# Reading a line's width from its height

Shine infrared light on a tiny crystal sphere and, near one particular photon energy, the charges inside it slosh back and forth together. The motion loses energy in two ways: friction inside the crystal turns it into heat, and the moving charges send light out again. The faster the total loss, the broader the range of photon energies to which the sphere responds. That width isn't drawn below, but it can be worked out.

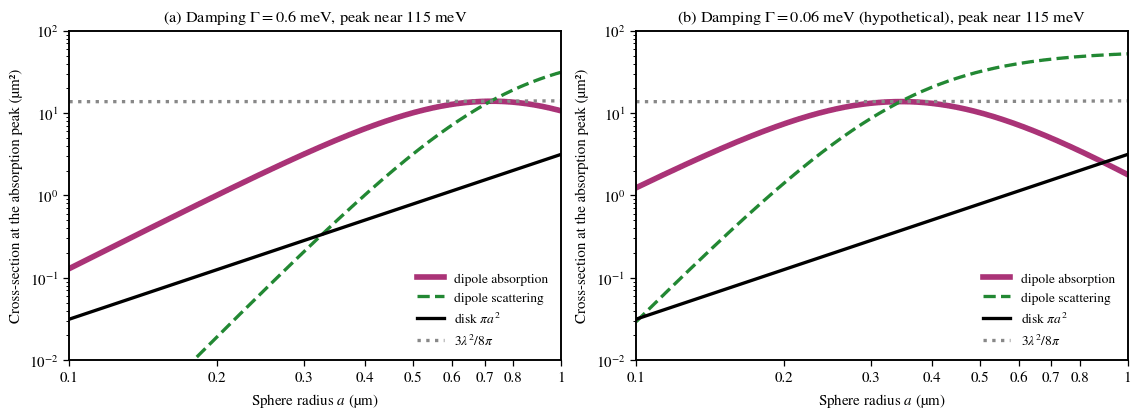

The curves are calculated for a model crystal with rough values resembling silicon carbide. Each cross-section is the area of incoming beam whose power is turned into heat (magenta) or sent out again (green), counting only the simplest back-and-forth motion. Every point is taken at the top of that sphere's absorption peak near 115 meV, the peak whose width we are after. Friction alone would give the response a width of 0.6 meV in panel (a), and a hypothetical ten times less in panel (b).

Go to a radius of 0.5 µm and compare the magenta curves. They stand at the same height: at their peaks, these two spheres absorb equally well, despite the tenfold difference in friction.

The green curves tell them apart. In (a), green lies below magenta by a factor of about three. In (b), it lies above by about the same factor. Since both kinds of loss drain the same motion, the ratio of green to magenta is also the ratio of their loss rates. Those rates add up to give the width:

- **Panel (a):** 0.6 meV from friction, plus a third of that from re-emitted light, makes about 0.8 meV.
- **Panel (b):** 0.06 meV from friction, plus three times that from re-emitted light, makes about 0.24 meV.

The light's share is nearly the same in both, about 0.2 meV. It depends on the size of the sphere and hardly at all on the friction. Equal absorption at the peak thus comes from opposite imbalances: too much friction for the light in one sphere, too little in the other. Where the two losses match, magenta touches the dotted line, the most that this motion can absorb.

The width has a consequence for warm spheres. At a given temperature, a body glows at each energy in proportion to how well it absorbs there. With equal peak heights and a width about three times larger, the sphere in (a) gives off about three times as much power in this line as the one in (b).

Now try the right-hand edge, at 1 µm. Divide green by magenta and multiply by the friction width. Both panels should give you the same light share, and it should have grown slightly faster than the sphere's volume. Add the friction width, and you have the width of a line that was never plotted.